# Solution key: the small-error assumption in the cost of learning an etch gain

**Problem.** After a chamber rebuild, the sensitivity $b$ of etch depth to etch time is learned from one initial dither of the recipe, and the estimate is then frozen. For small estimation error, the least excess squared loss is $2bU\sigma\sqrt N$. Find where the small-error assumption enters, derive the first correction when it is dropped, and evaluate it for a model etch step.

## 1. Model and conventions (3 marks)

Over the times used, depth is linear in time with slope $b>0$. The depth noise is Gaussian, independent from run to run, with mean zero and standard deviation $\sigma$.

**Dither.** The initial runs are centred on target, apart from time offsets $d_i$ with $\sum d_i=0$ and energy $E=\sum d_i^2$. Their excess squared loss, above the loss due to noise, is $b^2E$. With measured depths $y_i$, the least-squares slope is

$$\hat b=\frac{\sum d_i y_i}{E},\qquad \operatorname{var}\hat b=\frac{\sigma^2}{E}.$$

**Later runs.** Run $t$ needs a known depth change $D_t=bu_t$, fixed independently of the dither noise. Here $u_t$ is the correct time change, and $U$ is the rms value of $u_t$ over the $N$ runs. Thus $U$ is a time, and $\sum D_t^2=Nb^2U^2$.

**Guard.** The controller applies the time change $D_t/\tilde b$ with $\tilde b=\max(\hat b,b_{\min})$, where $0<b_{\min}<b$ is a known lower bound on the gain. The guard is needed once the small-error assumption is dropped: the Gaussian density of $\hat b$ is positive at $\hat b=0$, so the mean of $1/\hat b^2$ diverges.

## 2. Where the assumption enters (4 marks)

Define the relative error and its variance:

$$x=\frac{\hat b-b}{b},\qquad v=\frac{\sigma^2}{b^2E}.$$

When the guard is inactive, the depth error caused by the wrong gain is

$$\frac{bD_t}{\hat b}-D_t=-D_t\,\frac{x}{1+x}.$$

The small-error assumption replaces $x/(1+x)$ by $x$. The mean squared error of a run is then $D_t^2v$, and the total excess loss is

$$L_0(E)=b^2E+\frac{NU^2\sigma^2}{E}.$$

Setting $L_0'(E)=0$ gives

$$E_0=\frac{U\sigma\sqrt N}{b},\qquad L_0(E_0)=2bU\sigma\sqrt N.$$

The second derivative $2NU^2\sigma^2/E^3$ is positive, so this is the minimum. The relative variance there is

$$\kappa=\frac{\sigma^2}{b^2E_0}=\frac{\sigma}{bU\sqrt N}.$$

This is the expansion parameter for what follows.

## 3. The first correction to the loss (6 marks)

Without the assumption, the loss is

$$L(E)=b^2E+Nb^2U^2g(v),$$

where $g(v)$ is the mean of $f(x)$. With $r=b_{\min}/b$,

$$f(x)=\frac{x^2}{(1+x)^2}\ \ (x\ge r-1),\qquad f(x)=\left(\frac{1-r}{r}\right)^2\ \ (x<r-1).$$

On the first branch, direct algebra gives

$$\frac{x^2}{(1+x)^2}=x^2-2x^3+3x^4-4x^5+\frac{x^6(5+4x)}{(1+x)^2}.$$

The last denominator is at least $r^2$, so the mean of the last term is $O(v^3)$. The region $x<r-1$ contributes terms that are exponentially small in $1/v$. The odd Gaussian moments vanish, while $\langle x^2\rangle=v$ and $\langle x^4\rangle=3v^2$. Hence

$$g(v)=v+9v^2+O(v^3).$$

The correction is positive because, for $0<x<1-r$, the extra cost of underestimating the gain by the fraction $x$, compared with the small-error cost $x^2$, exceeds the saving from overestimating it by the same fraction:

$$\frac{1}{(1-x)^2}+\frac{1}{(1+x)^2}-2=\frac{2x^2(3-x^2)}{(1-x^2)^2}>0.$$

The first added term in the loss is therefore

$$L_1(E)=\frac{9NU^2\sigma^4}{b^2E^2},\qquad L_1(E_0)=9\sigma^2.$$

## 4. The new minimum (4 marks)

Write $z=E/E_0$. Then

$$\frac{L}{bU\sigma\sqrt N}=z+\frac{g(\kappa/z)}{\kappa}.$$

For fixed $r$, $g(v)$ is at least a positive constant times $\min(v,1)$. As $\kappa\to0$, the minimising $z$ therefore stays between two positive constants, and the expansion of $g$ applies there.

The expansion may also be differentiated. Differentiating the Gaussian density gives $g'(v)=\langle f(x)(x^2-v)\rangle/(2v^2)$, and the same moment bounds yield $g'(v)=1+18v+O(v^2)$.

To first order, the shift of the minimum is

$$\delta=-\frac{L_1'(E_0)}{L_0''(E_0)}=\frac{9\sigma^2}{b^2}.$$

Because $L_0'(E_0)=0$, this shift does not change the loss at the order of $L_1$. The corrected results are

$$E_*=E_0+\frac{9\sigma^2}{b^2}+O(\kappa^2E_0),$$

$$\boxed{L_*=2bU\sigma\sqrt N+9\sigma^2+O(\kappa\sigma^2)}$$

The first correction to the loss is independent of $N$, $U$ and $b$. Relative to the square-root law it is $9\kappa/2$, so it falls as $1/\sqrt N$. The relative increase in dither energy is $9\kappa$, twice as large.

## 5. Size for the model etch step (3 marks)

The exercise specifies $N$ = 400 later runs, $U$ = 2 s and 10 dither runs. The model uses an assumed gain $b$ = 2 nm/s, an assumed noise $\sigma$ = 1 nm and an assumed guard $b_{\min}$ = 1 nm/s. These give $\kappa$ = 0.0125.

Half the dither runs are lengthened and half shortened by the same time $A=\sqrt{E/m}$, where $m$ is the number of dither runs.

| Quantity | Small-error result | With first correction |
|---|---:|---:|
| Dither energy (s²) | 20 | 22.2 |
| Time offset $A$ (s) | 1.41 | 1.49 |
| Least excess loss (nm²) | 160 | 169 |

The correction adds 9 nm² to the loss, or 5.62 % of the square-root result. It raises the best dither energy by 11.2 %.

**Check without the expansion.** Numerical integration of $f(x)$ over the Gaussian density, guard included, followed by minimisation over $E$, gives an added loss of 8.95 nm² and an energy increase of 11.2 %.

How does dropping the small-error assumption change the best dither energy and its cost? The total excess loss is plotted against $E$ for the model etch step, with $N$ = 400, $U$ = 2 s, $b$ = 2 nm/s, $\sigma$ = 1 nm and $b_{\min}$ = 1 nm/s held fixed. The full loss lies above the small-error curve, most of all at low energy, so its minimum is higher and shifted from $E_0$ to the larger energy $E_*$; the first correction follows it closely there and falls short only at lower energies.

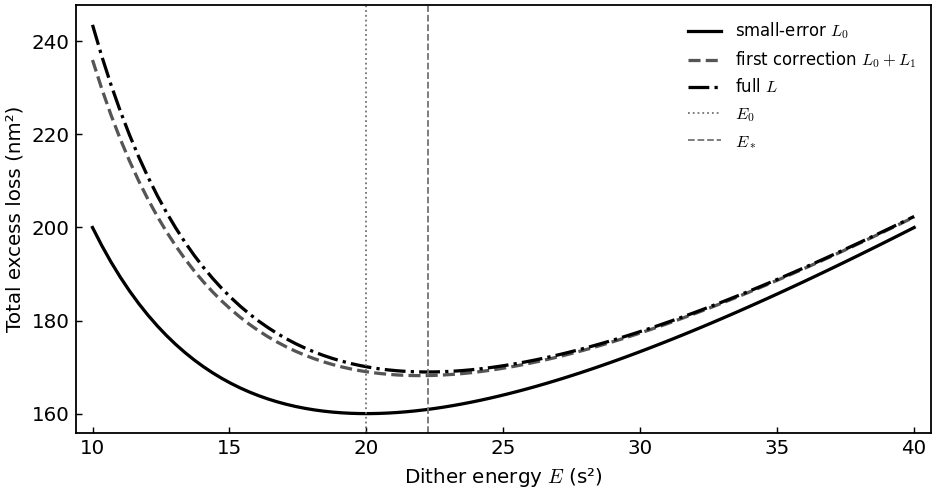

**Run count for a stated tolerance.** Setting $9\kappa/2=p$ gives

$$N_p=\left(\frac{9\sigma}{2pbU}\right)^2.$$

For $p$ = 10 %, this is 127 runs. With more runs than this, the first correction is a smaller fraction of the square-root cost.